Dear colleague,

The Coulomb matrix of your TiO₂ cluster can be built without forming the four-index integrals. The density matrix is first contracted into Hermite Gaussians, one pair of shells at a time, and the repulsion is evaluated between these. This scheme is the J-engine. I derive it twice, in real space and from Poisson's equation in Fourier space, then apply it to the (dd|dd) class and set out what each route assumes.

1. Conventions and the statement

I use atomic units (lengths in bohr, energies in hartree) and treat a finite cluster in open space. A primitive basis function φ_a is a normalising constant N_a, times a product of non-negative integer powers of x − x_a, y − y_a and z − z_a of total degree l_a, times exp(−α|r − r_a|²) with α > 0. A shell is the set of all such functions with the same centre, exponent and degree l. It has C(l) = (l+1)(l+2)/2 members. The six members of a d shell are xx, yy, zz, xy, xz and yz, and (dd|dd) denotes the integrals among four such shells.

With a real density matrix P, summed over spin, the electron density is ρ = Σ_cd P_cd φ_c φ_d, the sum running over ordered pairs. We want

J_ab = ∬ φ_a(r) φ_b(r) ρ(r′)/|r − r′| d³r d³r′ = Σ_cd (ab|cd) P_cd.   (1)

If your basis functions are fixed combinations of primitives, contracted or spherical, with the coefficients in the columns of a matrix U, transform your density matrix P′ to P = U P′ Uᵀ and the result back to Uᵀ J U. It therefore suffices to treat primitives.

Let a, b, c, d have exponents α, β, γ, δ. I call ab the bra and cd the ket, and define

p = α + β,   r_p = (α r_a + β r_b)/p,   L_ab = l_a + l_b,
q = γ + δ,   r_q = (γ r_c + δ r_d)/q,   L_cd = l_c + l_d,
ω = pq/(p + q),   S = r_p − r_q = (X, Y, Z).

The label κ runs over ordered pairs of primitive shells in the ket. A triple of non-negative integers is written τ = (t, u, v), with |τ| = t + u + v. The Boys functions F_ν and the derivatives R_τ are

F_ν(T) = ∫₀¹ w^(2ν) exp(−Tw²) dw,
R_tuv = (∂/∂X)^t (∂/∂Y)^u (∂/∂Z)^v F₀(ωS²).   (2)

The claim is that there are coefficients E^ab_τ, fixed by the pair ab alone and zero for |τ| > L_ab, such that

D^κ_τ′ = Σ_(cd in κ) P_cd E^cd_τ′,   (3a)
V_τ = Σ_κ λ Σ_τ′ (−1)^(t′+u′+v′) R_(t+t′,u+u′,v+v′) D^κ_τ′,   (3b)
J_ab = Σ_τ E^ab_τ V_τ,   (3c)

with λ = 2π^(5/2)/(pq√(p + q)). Both λ and R depend on the exponent sum of the ket, so both stand inside the sum over κ. One set of numbers V_τ serves all members of a bra shell pair.

2. First derivation: differentiating with respect to the centres

The plan is to write each product of two basis functions as a sum of derivatives of one spherical Gaussian, so that a single integral generates all the others. Completing the square in the x direction gives

exp[−α(x − x_a)² − β(x − x_b)²] = K_x exp[−p(x − x_p)²],
K_x = exp[−αβ(x_a − x_b)²/p].   (4)

Define the Hermite Gaussians Λ_t = (∂/∂x_p)^t exp[−p(x − x_p)²]. The first is Λ₁ = 2p(x − x_p)Λ₀. Differentiate this t times with respect to x_p by Leibniz's rule and rearrange:

(x − x_p) Λ_t = Λ_(t+1)/(2p) + t Λ_(t−1).   (5)

Suppose that (x − x_a)^m (x − x_b)^n times the Gaussian (4) equals Σ_t e_t(m,n) Λ_t. This is true for m = n = 0, with e₀(0,0) = K_x and the other coefficients zero. Multiply by x − x_a = (x − x_p) + (x_p − x_a), use (5), and collect the terms in Λ_t:

e_t(m+1,n) = e_(t−1)(m,n)/(2p) + (x_p − x_a) e_t(m,n) + (t+1) e_(t+1)(m,n).   (6)

Raising n gives the same rule with x_b in place of x_a. Each step raises the highest index by one, so by induction the expansion exists for all m and n, and e_t vanishes outside 0 ≤ t ≤ m + n. Multiplying the expansions for the three directions, we have

φ_a φ_b = Σ_τ E^ab_τ Λ_τ,   E^ab_tuv = N_a N_b e_t e_u e_v,   (7)

where Λ_τ = Λ_t(x) Λ_u(y) Λ_v(z), and e_u and e_v are built from the y and z data. The powers in the three directions add up to L_ab, so |τ| ≤ L_ab. The functions Λ_τ depend on p and r_p, which all members of the shell pair share. The Cartesian labels have gone into the coefficients.

Next we need the repulsion I₀ between the spherical Gaussians exp(−p|r − r_p|²) and exp(−q|r′ − r_q|²). Write

1/|r − r′| = (2/√π) ∫₀^∞ exp(−s²|r − r′|²) ds.   (8)

At fixed s the six-dimensional integral separates into three double integrals. The one in x and x′ has the exponent −[p(x − x_p)² + q(x′ − x_q)² + s²(x − x′)²]. The quadratic part of the bracket has the determinant

Δ = (p + s²)(q + s²) − s⁴ = pq + (p + q)s²,

and the minimum of the bracket is pqs²X²/Δ. The double integral is therefore (π/√Δ) exp(−pqs²X²/Δ), and the three together give

I₀ = 2π^(5/2) ∫₀^∞ Δ^(−3/2) exp(−pqs²S²/Δ) ds.

Substitute w = s√((p + q)/Δ), which rises from 0 to 1. Then dw = pq√(p + q) Δ^(−3/2) ds, the exponent becomes −ωS²w², and

I₀ = λ F₀(ωS²).   (9)

The repulsion between Λ_τ in the bra and Λ_τ′ in the ket follows by differentiating (9) with respect to r_p and r_q. The centres enter through S = r_p − r_q, so ∂/∂x_p acts as ∂/∂X and ∂/∂x_q acts as −∂/∂X. Each ket derivative brings one minus sign:

(Λ_τ|Λ_τ′) = λ (−1)^|τ′| R_(τ+τ′).   (10)

With (7) for both pairs, a Cartesian integral is

(ab|cd) = λ Σ_τ Σ_τ′ E^ab_τ (−1)^|τ′| R_(τ+τ′) E^cd_τ′.   (11)

Insert this in (1), and split the sum over cd into a sum over shell pairs κ and a sum over the members of each. Within one κ, the factors that depend on c and d are P_cd and E^cd_τ′. All sums are finite, so we may do that sum first, and it is (3a). The sums over τ′ and κ then give (3b), and the sum over τ gives (3c). This completes the first derivation.

To evaluate R, define R^ν_000 = (−2ω)^ν F_ν(ωS²), and let R^ν_tuv be its derivatives as in (2). Since dF_ν/dT = −F_(ν+1), we have ∂R^ν_000/∂X = X R^(ν+1)_000. Leibniz's rule then gives

R^ν_(t+1,u,v) = X R^(ν+1)_(t,u,v) + t R^(ν+1)_(t−1,u,v),   (12)

and likewise for u with Y and for v with Z. The entries with ν = 0 are the R_τ of (2).

3. Second derivation: Poisson's equation in Fourier space

I now start again from (1) and use none of equations (4) to (12). Four-index integrals do not appear on this route at any stage. Define the transform f̃(k) = ∫ f(r) exp(−ik·r) d³r. The inner integral of (1) is the potential Φ that obeys ∇²Φ = −4πρ and vanishes at infinity:

Φ(r) = (2π)⁻³ ∫ (4π/k²) ρ̃(k) exp(ik·r) d³k.

Multiply by the real function f_ab = φ_a φ_b and integrate over r. The r integral gives the complex conjugate of f̃_ab, so

J_ab = (1/(2π²)) ∫ f̃_ab(k)* ρ̃(k) k⁻² d³k.   (13)

The transform of f_ab is a product over the three directions. To obtain all powers at once, include a factor exp[ξ(x − x_a) + η(x − x_b)]. Differentiating it m times in ξ and n times in η at ξ = η = 0 produces (x − x_a)^m (x − x_b)^n. With ζ = −ik_x, the Gaussian integral is

∫ exp[−α(x − x_a)² − β(x − x_b)² + ξ(x − x_a) + η(x − x_b) + ζx] dx
   = √(π/p) exp[−k_x²/(4p) − ik_x x_p] G,

G = exp[−αβ(x_a − x_b)²/p + ξ(x_p − x_a) + η(x_p − x_b) + (ξ + η)²/(4p) + (ξ + η)ζ/(2p)].   (14)

In G the variable ζ occurs multiplied by ξ + η. Each derivative in ξ or η therefore brings down at most one power of ζ, and no ζ remains in the exponent at ξ = η = 0. The derivative of order (m, n) is thus a polynomial in ζ of degree m + n. Multiply the three directions and the normalising constants, and write (−ik)^τ for (−ik_x)^t (−ik_y)^u (−ik_z)^v:

f̃_ab(k) = (π/p)^(3/2) exp[−k²/(4p) − ik·r_p] Σ_τ E^ab_τ (−ik)^τ.   (15)

On this route (15) defines the E^ab_τ. They are the coefficients of a polynomial of total degree L_ab.

The transform of the density is the sum of such terms with weights P_cd. All members of a shell pair κ have the same Gaussian envelope and the same phase, so their polynomials add coefficient by coefficient:

ρ̃(k) = Σ_κ (π/q)^(3/2) exp[−k²/(4q) − ik·r_q] Σ_τ′ D^κ_τ′ (−ik)^τ′.   (16)

The coefficients are those of (3a). You can thus read the D^κ as the parameters of the form factor of the electron density, fixed before any interaction has been introduced. Setting k = 0 shows that the pair κ holds (π/q)^(3/2) D^κ_000 electrons.

Now put (15) and (16) into (13). Conjugation turns the bra monomial into (ik)^τ, while the ket monomial is (−ik)^τ′ = (−1)^|τ′| (ik)^τ′. Their product is (−1)^|τ′| (ik)^(τ+τ′), which supplies both the sign and the addition of indices. The envelopes combine through 1/p + 1/q = 1/ω, and the phases combine to exp(ik·S). Hence

J_ab = Σ_τ E^ab_τ Σ_κ Σ_τ′ (−1)^|τ′| M_(τ+τ′) D^κ_τ′,

M_τ = [π/(2(pq)^(3/2))] ∫ (ik)^τ exp[−k²/(4ω) + ik·S] k⁻² d³k.   (17)

It remains to find M. Take τ = 0 and polar coordinates about S, with w the cosine of the polar angle. The k² of the volume element cancels k⁻², and the angular integral is 4π ∫₀¹ cos(k|S|w) dw. The radial integral is the cosine transform of a Gaussian,

∫₀^∞ exp[−k²/(4ω)] cos(k|S|w) dk = √(πω) exp(−ωS²w²).

The remaining integral over w is the Boys function of (2), so

M_000 = [2π²√(πω)/(pq)^(3/2)] F₀(ωS²) = λ F₀(ωS²).   (18)

A factor ik_x under the integral in (17) is produced by ∂/∂X, and likewise for y and z. Therefore M_τ = λR_τ, and (17) is the statement (3). This completes the second derivation.

The two definitions of E agree. The transform of Λ_t is √(π/p) (−ik_x)^t exp[−k_x²/(4p) − ik_x x_p], so transforming (7) gives an expression of the form (15), and the coefficients of a polynomial are unique.

4. The cost

There are C(n) triples with |τ| = n. The number with |τ| ≤ L is therefore

H(L) = Σ_(n=0…L) C(n) = (L+1)(L+2)(L+3)/6.

Store the sign (−1)^|τ′| with D, and absorb λ in the starting values of (12). One quartet, meaning one bra pair with one ket pair of primitive shells, then costs H(L_ab) H(L_cd) multiply-adds in (3b). For four shells of equal l this is H(2l)², which approaches (16/9)l⁶ at large l. The number of Cartesian integrals in the same quartet is C(l)⁴, which approaches l⁸/16.

l     H(2l)     H(2l)²     C(l)⁴
1     10        100        81
2     35        1225       1296
3     84        7056       10000
4     165       27225      50625

The recurrence (12) needs the entries with ν + |τ| ≤ L, where L = L_ab + L_cd. They number (L+1)(L+2)(L+3)(L+4)/24, which grows as l⁴ and leaves the leading power unchanged.

For (dd|dd) the last two columns are within a tenth of each other. The saving there arises because a term of (3b) is one multiply-add, whereas each Cartesian integral is itself the double sum (11). To count that work, note that a product with powers (m₁, m₂, m₃) in the three directions has (m₁+1)(m₂+1)(m₃+1) coefficients E at general geometry. Among the products of two d shells, 3 have the pattern (4,0,0), 12 have (3,1,0), 9 have (2,2,0) and 12 have (2,1,1). Together they have W = 336 coefficients.

Evaluating (11) in two stages takes W·H(4) multiply-adds for the ket and W·C(2)² for the bra, and the contraction with P takes C(2)⁴ more. The total is 25152, against 1225 for (3b). Both schemes need the table of R, which has 486 entries beyond its nine starting values. If we charge two operations for each of these entries and leave out the starting values, the ratio of the two counts is 11.9. Neither count uses permutational symmetry.

The count of multiply-adds through (11) extends to four shells of any equal l, with W found in the same way, and the plot compares it with the cost of (3b) and the number of Cartesian integrals, leaving out the table of R and joining the integer values of l by smooth curves. The cost of (3b) falls below the number of integrals between l = 1 and l = 2 and is still close to it for (dd|dd). The work of forming and contracting those integrals is much larger throughout, by a factor of 20.5 over (3b) at l = 2, and the gap widens with l.

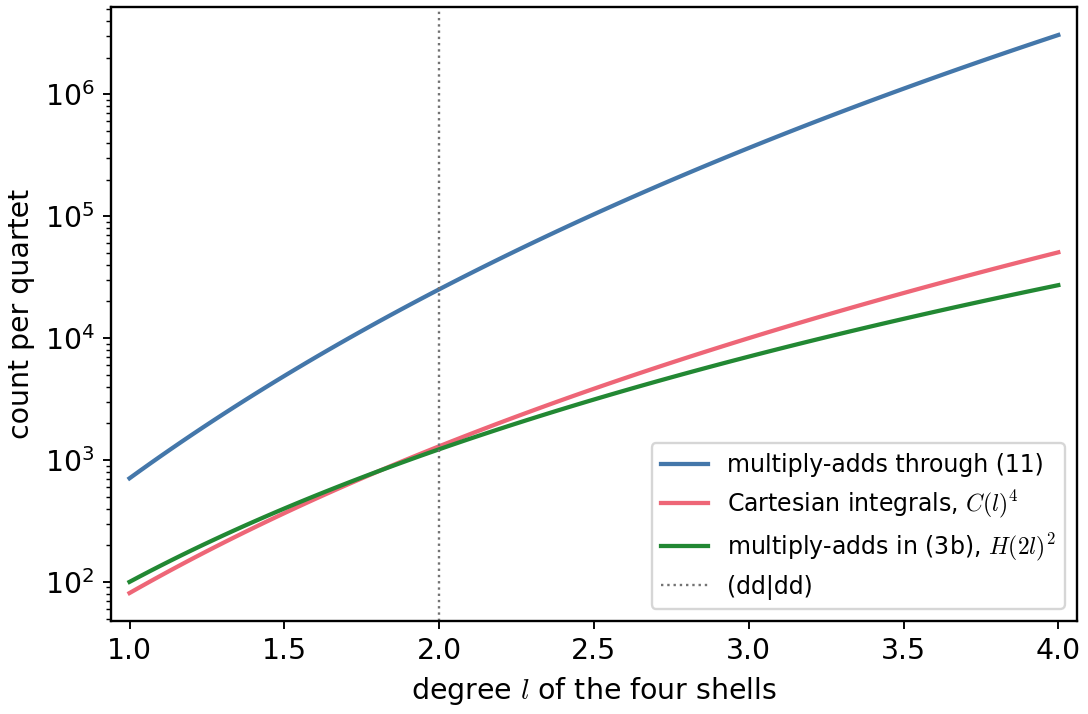

Steps (3a) and (3c) each cost W per dd pair. For N such pairs their work is 2WN, while that of (3b) is H(4)²N². The contraction lowers the cost of a quartet and leaves the number of quartets unchanged.

5. One (dd|dd) quartet in numbers

Place two titanium sites on the z axis, one lattice translation apart along the c axis of rutile. The compiled lattice constant is 2.95889 Å (Burdett 1987), or 5.591 bohr. Site 1 is at the origin and site 2 is on the positive axis. The exponents and density matrix elements below are assumed, so the results belong to this model.

For the bra, take a = b = zz on site 1, with an assumed exponent of 1.0 bohr⁻². For the ket, take one d shell on site 1 and one on site 2, with assumed exponents of 0.4 and 0.2 bohr⁻². Assume P_(zz,zz) = 0.1 and P_(xz,xz) = P_(yz,yz) = −0.05, with the rest of this block zero. Each function is normalised to one, and I count this one ordered pair κ.

Equations (6) and (3a) give, in atomic units,

D_000 = 0.00287,   D_001 = 8.93 × 10⁻⁴,   D_002 = −2.77 × 10⁻⁴,
D_003 = −1.09 × 10⁻⁴,   D_004 = 2.43 × 10⁻⁵,
D_200 = 3.21 × 10⁻⁴,   D_201 = 8.16 × 10⁻⁵,   D_202 = −3.65 × 10⁻⁵,

with D_02v = D_20v and all others zero. The block holds 0.0344 electrons. The bra has three non-zero coefficients,

E_000 = 3N_a²/(4p²),   E_002 = 3N_a²/(4p³),   E_004 = N_a²/(16p⁴),

where N_a² = (2α/π)^(3/2) (4α)²/3. Equations (12) and (3b) give V_000 = 0.0280, V_002 = 0.00564 and V_004 = −0.00910. By (3c) the block contributes 0.423914 eV to J_ab.

For a check that uses no Hermite functions, I insert (8) in (1), integrate the Cartesian polynomials against the Gaussians at fixed s, and do the s integral numerically. This gives 0.423914 eV. The example also tests the sign, because D has components with odd |τ′|: omitting (−1)^|τ′| would give 0.508 eV.

6. What each route assumes

Both routes take the basis functions to be polynomials times Gaussians with positive exponents, with one exponent and one centre shared within a shell. This makes the expansions finite and lets the members of a pair share one table of R. Neither route drops a term or restricts the distance between the centres. Neither uses idempotency or self-consistency of P, so (3) also holds for a spin density matrix or for the change in P between two iterations.

Both routes use the fact that the two indices of P belong to the same electron coordinate. In the exchange sum Σ_bd (ab|cd) P_bd, one index of P lies in the bra and the other in the ket. That sum does not contain the single-pair contraction (3a), and the result is a statement about J.

The first route assumes that derivatives with respect to the centres may be taken outside the integral. This holds because every such derivative is a polynomial times a Gaussian, and the singularity 1/|r − r′| is integrable in three dimensions. The derivatives act on Λ with r_p as a free parameter, the coefficients E standing outside. The sign in (10) rests on the interaction being a function of r − r′. The particular form of the Coulomb law enters at one place, the superposition of Gaussians (8). No field equation is used.

The second route assumes the field equation and its boundary condition, Φ → 0 at infinity, which together fix the kernel 4π/k². It exchanges the r and k integrals and differentiates under the k integral. Both steps are justified by absolute convergence: the Gaussian envelope controls large k, and the volume element cancels k⁻² at small k, so ρ need not have zero total charge. The sign comes from the conjugation in (13), for which I took the basis functions to be real. No recurrence and no property of Hermite functions is used.

You can see the two sets of premises at work by changing the interaction to erf(μ|r − r′|)/|r − r′|, with μ > 0. Define ω′ by 1/ω′ = 1/ω + 1/μ². On the first route the integral (8) now ends at s = μ, so w ends at √(ω′/ω), and rescaling w turns (9) into λ√(ω′/ω) F₀(ω′S²). On the second route the kernel gains the factor exp[−k²/(4μ²)], which replaces ω by ω′ in the integral (17) and turns (18) into the same expression. On either route, then, the interaction enters through λ and R, while the contracted density (3a), the final step (3c) and the count H(L_ab) H(L_cd) stay as they are.

With best regards